# Least-squares mask spectrum through a focus range

## Statement

A thin mask of complex transmission $m(\mathbf x)$ is imaged coherently at wavelength $\lambda$ by a lens of numerical aperture NA. It produces the field $u_z(\mathbf x)$ in the plane at defocus $z$. A target field $t(\mathbf x)$ is prescribed, the same for every plane in the range $-D\le z\le D$. The cost of a mask is the squared error of the field, averaged uniformly over this range, plus a Tikhonov penalty of weight $\alpha$:

$$
J[m]=\frac{1}{2D}\int_{-D}^{D}\|u_z-t\|^2\,dz+\alpha\,\|m\|^2,
\qquad
\|v\|^2=\int |v(\mathbf x)|^2\,d^2x .
\tag{1}
$$

Let $M(\mathbf f)$ and $T(\mathbf f)$ be the spectra of mask and target, let $f=|\mathbf f|$, and let $f_c=\mathrm{NA}/\lambda$ be the radius of the pupil.

**Theorem.** Under premises 1 to 6 below, $J$ has a unique minimiser $m_\star$. Its spectrum is

$$
M_\star(\mathbf f)=
\begin{cases}
\dfrac{T(\mathbf f)}{1+\alpha}\,\dfrac{\sin a}{a}, & f\le f_c,\\[2ex]
0, & f>f_c,
\end{cases}
\qquad a=\pi\lambda D f^2 .
\tag{2}
$$

With the abbreviation $s=\sin a/a$, and $s=1$ at $a=0$, the least cost is

$$
J_\star=\int_{f\le f_c}\left(1-\frac{s^2}{1+\alpha}\right)|T|^2\,d^2f+\int_{f>f_c}|T|^2\,d^2f .
\tag{3}
$$

The angle $a$ is the paraxial value of the propagation phase of the axial wave minus that of a plane wave of spatial frequency $f$, both accumulated from best focus to the end $z=D$ of the range.

## Premises and conventions

1. **Field.** The light is a monochromatic scalar wave with time factor $e^{-i\omega t}$. The image space has refractive index 1, so the wavenumber is $k=2\pi/\lambda$. The defocus $z$ is measured from the plane of best focus in the direction of propagation.

2. **Mask.** A single plane wave of unit amplitude illuminates the mask at normal incidence, and the field just behind the mask equals $m$. Mask coordinates are scaled and oriented to match those of the image. Any square-integrable complex function $m$ is admitted, with no bound on its modulus and no restriction to a discrete set of values.

3. **Lens.** At best focus the lens multiplies the mask spectrum by the pupil function $P(f)$, which equals 1 for $f\le f_c$ and 0 for $f>f_c$. There are no aberrations besides defocus, and $\mathrm{NA}<1$.

4. **Paraxial phase.** The axial wavenumber of each plane wave is expanded to first order in $\lambda^2f^2$.

5. **Target and phase reference.** The target $t$ is a square-integrable complex amplitude, independent of $z$. It is compared with the image field after the phase factor $e^{ikz}$ of the axial wave has been divided out.

6. **Weights.** All planes in the range have equal weight, and $D>0$. The number $\alpha>0$ is dimensionless and the same for all frequencies.

Spatial frequencies are counted in cycles per unit length. The Fourier pair is

$$
M(\mathbf f)=\int m(\mathbf x)\,e^{-2\pi i\,\mathbf f\cdot\mathbf x}\,d^2x,
\qquad
m(\mathbf x)=\int M(\mathbf f)\,e^{2\pi i\,\mathbf f\cdot\mathbf x}\,d^2f ,
$$

and $T$ and $U_z$ are related to $t$ and $u_z$ in the same way. An overbar denotes the complex conjugate. Angle brackets denote the focus average,

$$
\langle q\rangle=\frac{1}{2D}\int_{-D}^{D}q(z)\,dz .
$$

## Proof

### Step 1. The transfer function at defocus z

In the image space the full field $\psi$ obeys the Helmholtz equation $\nabla^2\psi+k^2\psi=0$. The plane wave $\exp(2\pi i\,\mathbf f\cdot\mathbf x+ik_zz)$ solves it if $4\pi^2f^2+k_z^2=k^2$. Inside the pupil $\lambda f\le\mathrm{NA}<1$, so $k_z$ is real, and the wave that travels toward positive $z$ has

$$
k_z=k\sqrt{1-\lambda^2f^2}.
$$

By premises 2 and 3 the spectrum of $\psi$ at $z=0$ is $PM$. Each plane wave advances with its own $k_z$, which gives

$$
\psi(\mathbf x,z)=\int P(f)\,M(\mathbf f)\,e^{2\pi i\,\mathbf f\cdot\mathbf x}\,e^{ik_zz}\,d^2f .
$$

By premise 5 the field to be compared with the target is $u_z=e^{-ikz}\psi$. Its spectrum is $PM\,e^{-i\kappa z}$, where

$$
\kappa(f)=k-k_z=\frac{2\pi}{\lambda}\left(1-\sqrt{1-\lambda^2f^2}\right).
\tag{4}
$$

Premise 4 replaces the square root by $1-\tfrac12\lambda^2f^2$, so that $\kappa=\pi\lambda f^2$ and $\kappa D=a$. Imaging is therefore a multiplication in frequency space:

$$
U_z(\mathbf f)=H_z(f)\,M(\mathbf f),
\qquad
H_z(f)=P(f)\,e^{-i\pi\lambda zf^2}=P(f)\,e^{-iaz/D}.
\tag{5}
$$

### Step 2. The cost separates by frequency

Because $|H_z|\le1$, the field $u_z$ is square-integrable whenever $m$ is. Parseval's theorem then applies to both norms in (1):

$$
\|u_z-t\|^2=\int|H_zM-T|^2\,d^2f,
\qquad
\|m\|^2=\int|M|^2\,d^2f .
$$

The first integrand is non-negative, so Tonelli's theorem allows the integrals over $z$ and $\mathbf f$ to be exchanged. The result is

$$
J=\int j(\mathbf f)\,d^2f,
\qquad
j=\left\langle|H_zM-T|^2\right\rangle+\alpha|M|^2 .
\tag{6}
$$

The density $j$ at one frequency involves the mask spectrum at that frequency and at no other. Premise 2 imposes no constraint that links different frequencies. The density can therefore be minimised at each $\mathbf f$ separately, provided that the function so obtained is square-integrable, which Step 5 checks.

Neither $M$ nor $T$ depends on $z$. Expanding the squared modulus and taking them out of the average gives

$$
j=\left(\left\langle|H_z|^2\right\rangle+\alpha\right)|M|^2
-2\,\mathrm{Re}\!\left(\langle H_z\rangle\,M\,\overline T\right)+|T|^2 .
\tag{7}
$$

### Step 3. The two focus averages

Defocus multiplies each transmitted wave by a factor of unit modulus, and $P^2=P$. Hence

$$
\left\langle|H_z|^2\right\rangle=P .
$$

For the average of $H_z$ itself, substitute $\zeta=z/D$. The sine part of the exponential is odd in $\zeta$ and integrates to zero over the symmetric interval. The cosine part gives

$$
\langle H_z\rangle=\frac P2\int_{-1}^{1}e^{-ia\zeta}\,d\zeta
=\frac P2\int_{-1}^{1}\cos(a\zeta)\,d\zeta
=P\,\frac{\sin a}{a}=Ps .
\tag{8}
$$

The factor $s$ is real. Since it is the mean of a cosine, $|s|\le1$.

### Step 4. Completing the square

Put $w=P+\alpha$. It equals $1+\alpha$ inside the pupil and $\alpha$ outside, and it is positive in both regions by premise 6. With the two averages, (7) becomes

$$
j=w|M|^2-2Ps\,\mathrm{Re}\!\left(M\overline T\right)+|T|^2 .
$$

The first two terms also occur in the expansion

$$
w\left|M-\frac{PsT}{w}\right|^2
=w|M|^2-2Ps\,\mathrm{Re}\!\left(M\overline T\right)+\frac{Ps^2}{w}|T|^2 ,
$$

in which $P^2=P$ has been used again. Subtracting this expansion from $j$ leaves a remainder that is free of $M$:

$$
j=w\left|M-\frac{PsT}{w}\right|^2+\left(1-\frac{Ps^2}{w}\right)|T|^2 .
\tag{9}
$$

The first term is non-negative and vanishes at $M=PsT/w$. Inside the pupil this value is $sT/(1+\alpha)$, and outside it is zero. These are the two cases of (2). Integrating the second term over all frequencies gives (3).

### Step 5. Admissibility and uniqueness

From $|s|\le1$ it follows that $|M_\star|\le|T|$ at every frequency. The target is square-integrable, so $m_\star$ is square-integrable too and is admitted by premise 2. For any other admitted mask, integrating (9) gives

$$
J[m]-J_\star=\int w\,|M-M_\star|^2\,d^2f\;\ge\;\alpha\,\|m-m_\star\|^2 .
\tag{10}
$$

The right side is positive unless $m=m_\star$ almost everywhere. Thus $m_\star$ is the global minimiser, and it is unique as a square-integrable function. This completes the proof.

## Consequences

### The optimum is the mean of the single-plane optima

For a single plane $z$ the averages in (7) are replaced by the values in that plane. Completing the square as in Step 4 then gives the spectrum $\overline{H_z}\,T/(1+\alpha)$, which cancels the defocus phase of that plane in advance. As $z$ runs through the range, the phase of this correction runs from $-a$ to $a$.

By (8), the focus average of these single-plane spectra is $PsT/(1+\alpha)$, which is $M_\star$. The factor $s$ is thus the mean of unit phasors spread evenly over an arc of angle $2a$.

The member of the family with $z=0$ will be called the best-focus mask $m_b$. Its spectrum is $M_b=PT/(1+\alpha)$, which is also the limit of (2) as $D\to0$. By (10), its cost over the full range exceeds the minimum by

$$
J[m_b]-J_\star=\frac{1}{1+\alpha}\int_{f\le f_c}(1-s)^2\,|T|^2\,d^2f .
\tag{11}
$$

### Averaging the error differs from averaging the field

Inside the pupil, write the error as the sum of its focus average and a fluctuation:

$$
H_zM-T=(sM-T)+(H_z-s)M .
$$

The fluctuation has zero mean, so the cross term vanishes when the squared modulus is averaged. Moreover $\langle|H_z-s|^2\rangle=1-2s^2+s^2=1-s^2$. The density of the cost is therefore

$$
j=|sM-T|^2+(1-s^2)\,|M|^2+\alpha|M|^2 .
\tag{12}
$$

The first term is the error of the focus-averaged field $\langle u_z\rangle$. The second is the variance of the field through focus, and it has the form of an additional Tikhonov penalty with the frequency-dependent weight $1-s^2$.

A cost that compares $\langle u_z\rangle$ with the target lacks the second term. Completing its square gives $M=sT/(s^2+\alpha)$, which tends to $T/s$ as $\alpha\to0$ wherever $s\ne0$. The limit $T/s$ amplifies the frequencies with $0<|s|<1$, which the averaging weakens. Restoring the variance replaces $\alpha$ by $\alpha+1-s^2$ and turns the denominator into $1+\alpha$. The minimiser of (1) therefore attenuates those same frequencies.

### The role of the weight α

The weight enters (2) through a factor common to all frequencies. It scales the mask by $1/(1+\alpha)$ and the intensity by $1/(1+\alpha)^2$, and it leaves the shape of both unchanged.

If $\alpha$ is set to zero, the density outside the pupil is $j=|T|^2$ whatever the value of $M$, and the minimiser is no longer unique. The limit $\alpha\to0$ of (2) is $PsT$. Among all minimisers of the unpenalised cost this is the one of least norm, because it vanishes where $M$ is undetermined.

### The error in each plane

Let a frequency inside the pupil be given a real gain $g$, so that $M=gT$. By (5) its squared error in the plane $z$ is

$$
|H_zM-T|^2=\left[1-2g\cos\frac{az}{D}+g^2\right]|T|^2 .
\tag{13}
$$

Averaging with (8) and regrouping gives

$$
\left\langle|H_zM-T|^2\right\rangle=\left[1-s^2+(g-s)^2\right]|T|^2 .
\tag{14}
$$

The part $(1-s^2)|T|^2$ is a lower bound on the mean error for complex $M$ as well, as (9) shows with $\alpha=0$ and $P=1$. The optimal gain $g=s/(1+\alpha)$ adds $\alpha^2s^2|T|^2/(1+\alpha)^2$ to this bound.

### Shape of the filter and its zeros

For small $a$ the sine series gives $s=1-a^2/6+\dots$, so the attenuation begins with the square of $D$ and the fourth power of $f$. The slope is

$$
\frac{ds}{da}=\frac{a\cos a-\sin a}{a^2}.
$$

The numerator vanishes at $a=0$ and has the derivative $-a\sin a$, which is negative for $0<a<\pi$. Hence $s$ falls monotonically from 1 to 0 as $a$ goes from 0 to $\pi$.

The largest value of $a$ in the pupil is reached at its edge:

$$
a_c=\frac{\pi D\,\mathrm{NA}^2}{\lambda}=\pi\,\frac{D}{D_0},
\qquad
D_0=\frac{\lambda}{\mathrm{NA}^2}.
\tag{15}
$$

For $D<D_0$ the filter is positive and decreasing across the whole pupil. For $D>D_0$ it vanishes on those rings $f=\sqrt{l/(\lambda D)}$, $l=1,2,\dots$, that lie in the pupil, and it changes sign across each of them. On such a ring the defocus phase runs through $l$ whole cycles over the range. The term of (7) that is linear in $M$ then vanishes, and any nonzero amplitude raises the cost.

The plot below shows the factor $s$ across the pupil for four half-ranges $D$; since $a=\pi(D/D_0)(f/f_c)^2$, each curve is fixed by the ratio $D/D_0$ alone. The attenuation at the edge grows with $D$ until, at $D=D_0$, the first zero reaches the pupil. For $D=2D_0$ this zero has moved in to $f=f_c/\sqrt2$, and between it and the second zero at the edge the optimal mask carries the spectrum of the target with reversed sign.

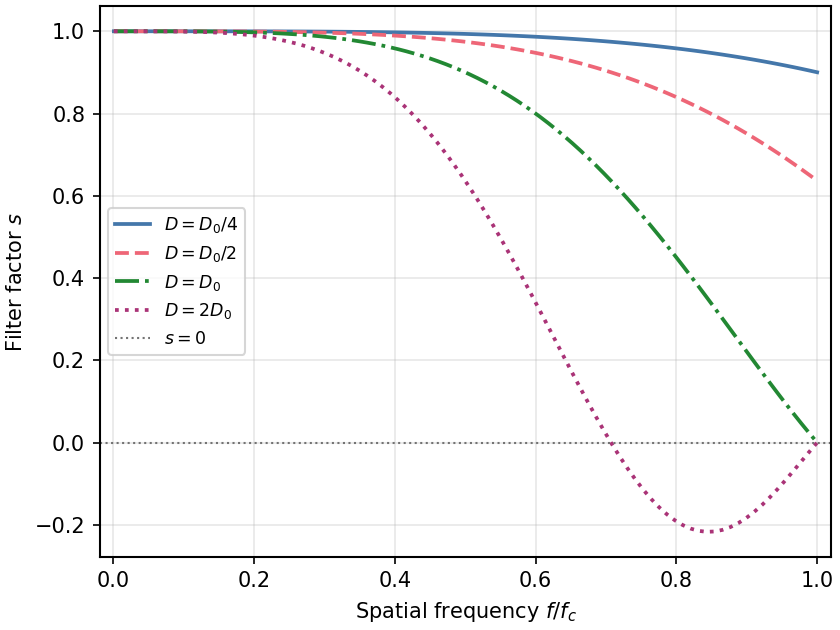

### Real targets

A real target has $T(-\mathbf f)=\overline{T(\mathbf f)}$. The factor $Ps/(1+\alpha)$ is real and even in $\mathbf f$, so $M_\star$ has the same symmetry and $m_\star$ is real. The phase of its transmission is then 0 or $\pi$ at every point where it does not vanish.

Equation (5) also gives $H_{-z}=\overline{H_z}$, so that $U_{-z}(-\mathbf f)=\overline{U_z(\mathbf f)}$ and $u_{-z}=\overline{u_z}$. The intensity of the optimal mask is therefore the same in the planes $z$ and $-z$.

### Other defocus phases

Steps 2 to 5 hold for any transfer function $Pe^{-i\kappa(f)z}$ with real $\kappa$, if $a$ is read as $\kappa D$. Two changes of premise follow at once.

If premise 4 is dropped and the others are kept, $\kappa$ is given by (4). The spectrum (2) then holds with $a$ replaced by

$$
a_H=\frac{2\pi D}{\lambda}\left(1-\sqrt{1-\lambda^2f^2}\right)
=\frac{2a}{1+\sqrt{1-\lambda^2f^2}} .
\tag{16}
$$

The second form follows on multiplying numerator and denominator by $1+\sqrt{1-\lambda^2f^2}$. It shows that $a_H>a$ for $f>0$. As long as $a_H\le\pi$, the unexpanded phase therefore gives a stronger attenuation than the paraxial one.

If premise 5 is changed so that the target carries the phase $e^{-i\pi\lambda zf_r^2}$ of a wave of frequency $f_r$, this factor can be divided out of the error without changing its modulus. Then (2) holds with $a=\pi\lambda D(f^2-f_r^2)$, and the unattenuated frequency moves from 0 to $f_r$. The choice of phase reference is thus part of the definition of the problem.

### Periodic targets

For a line pattern of pitch $p$, expand the target as $t(x)=\sum_nT_n\,e^{2\pi inx/p}$, admit masks of the same period, and let $\|v\|^2$ be the mean of $|v|^2$ over one period. Parseval's theorem for Fourier series replaces each integral over frequency by a sum over the orders $n$. The proof is otherwise unchanged, and (2), (3) and (11) hold order by order with $f=|n|/p$.

## Numerical illustration

Take ArF light with $\lambda$ = 193 nm, a lens with NA = 0.60, and a half-range $D$ = 150 nm. The Tikhonov weight is an assumed parameter of the model, $\alpha$ = 0.01, and the gains and costs below are those of this model.

**The filter.** The smallest transmitted period is $1/f_c$ = 322 nm. Equation (15) gives $D_0$ = 536 nm and $a_c$ = 0.879 rad. Since $D<D_0$, the filter has no zero in the pupil. The table lists it at several radii, with the factor for the unexpanded phase (16) in the last column.

| $f/f_c$ | $a$ (rad) | $s$ | $s/(1+\alpha)$ | $\sin a_H/a_H$ |
|---|---|---|---|---|
| 0 | 0 | 1 | 0.9901 | 1 |
| 1/2 | 0.220 | 0.9920 | 0.9821 | 0.9916 |
| 3/4 | 0.494 | 0.9598 | 0.9502 | 0.9551 |
| 1 | 0.879 | 0.8761 | 0.8674 | 0.8484 |

**The target.** Let the target be equal lines and spaces of pitch $p$ = 360 nm, with $t=1$ for $|x|<p/4$ and $t=0$ in the rest of the period. Then $\|t\|^2=1/2$, and the Fourier coefficients are

$$
T_0=\frac12,
\qquad
T_n=\frac1p\int_{-p/4}^{p/4}e^{-2\pi inx/p}\,dx=\frac{\sin(n\pi/2)}{n\pi}\quad(n\ne0).
$$

The product $pf_c$ = 1.12 lies between 1 and 2, so the pupil passes the orders 0 and $\pm1$, with $T_{\pm1}=1/\pi$, and blocks the rest. The blocked orders contribute the error

$$
E_{\mathrm{out}}=\frac12-\frac14-\frac{2}{\pi^2}=\frac14-\frac{2}{\pi^2},
$$

which equals 0.04736 for every mask and in every plane.

**The mask.** The first orders have $a_1=\pi\lambda D/p^2$ = 0.702 rad and $s_1=\sin a_1/a_1$ = 0.9199. By (2) the gains are $g_0=1/(1+\alpha)$ for the zero order and $g_1=s_1/(1+\alpha)$ for the first orders. The optimal mask is

$$
m_\star(x)=A+B\cos\frac{2\pi x}{p},
\qquad
A=\frac{g_0}{2},
\qquad
B=\frac{2g_1}{\pi},
$$

with $A$ = 0.4950 and $B$ = 0.5798. Its transmission runs from -0.085 at the centre of the dark line to 1.075 at the centre of the bright one. The negative value and the value above 1 are both admitted by premise 2. The best-focus mask $m_b$ has the same form with $g_1=g_0$.

**The error.** Summing (13) over the transmitted orders and adding the blocked ones gives the error $E(z)=\|u_z-t\|^2$ of either mask:

$$
E(z)=E_{\mathrm{out}}+\frac{(1-g_0)^2}{4}
+\frac{2}{\pi^2}\left(1-2g_1\cos\varphi+g_1^2\right),
\qquad
\varphi=\frac{a_1z}{D}.
$$

Its focus average follows on replacing $\cos\varphi$ by $s_1$. The penalty is $\alpha\,(g_0^2/4+2g_1^2/\pi^2)$.

| Quantity | Optimal mask $m_\star$ | Best-focus mask $m_b$ |
|---|---|---|
| First-order gain $g_1$ | 0.9108 | 0.9901 |
| $E(0)$ | 0.04899 | 0.04740 |
| $E(\pm D)$ | 0.13622 | 0.14222 |
| $\langle E\rangle$ | 0.07856 | 0.07954 |
| Penalty | 0.00413 | 0.00444 |
| Cost $J$ | 0.08269 | 0.08397 |

The optimal mask has the larger error at best focus and the smaller error both at the ends of the range and on average. Its cost agrees with (3), which here reads $J_\star=\tfrac12-(\tfrac14+2s_1^2/\pi^2)/(1+\alpha)$. The difference between the two costs is 0.00129, the value $2(1-s_1)^2/[\pi^2(1+\alpha)]$ required by (11).

**The edge slope.** By (5) the field of either mask is $u_z=A+Be^{-i\varphi}\cos(2\pi x/p)$, and its intensity is

$$
I=A^2+2AB\cos\varphi\,\cos\frac{2\pi x}{p}+B^2\cos^2\frac{2\pi x}{p}.
$$

At the target edge $x=p/4$ the intensity is $A^2$ in every plane, and its derivative is $-(4\pi/p)AB\cos\varphi$. The logarithmic slope at the edge, normalised to the line width $p/2$, is therefore

$$
\nu=\frac p2\left|\frac{\partial\ln I}{\partial x}\right|
=2\pi\,\frac BA\,|\cos\varphi|
=8\,\frac{g_1}{g_0}\,|\cos\varphi| .
$$

For the optimal mask $\nu$ is 7.36 at best focus and 5.62 at $z=\pm D$. For the best-focus mask it is 8 and 6.11. In every plane of the range the optimal mask has the smaller slope, by the factor $s_1$. Minimising the field error (1) through focus therefore does not maximise the logarithmic slope of the intensity at the edge.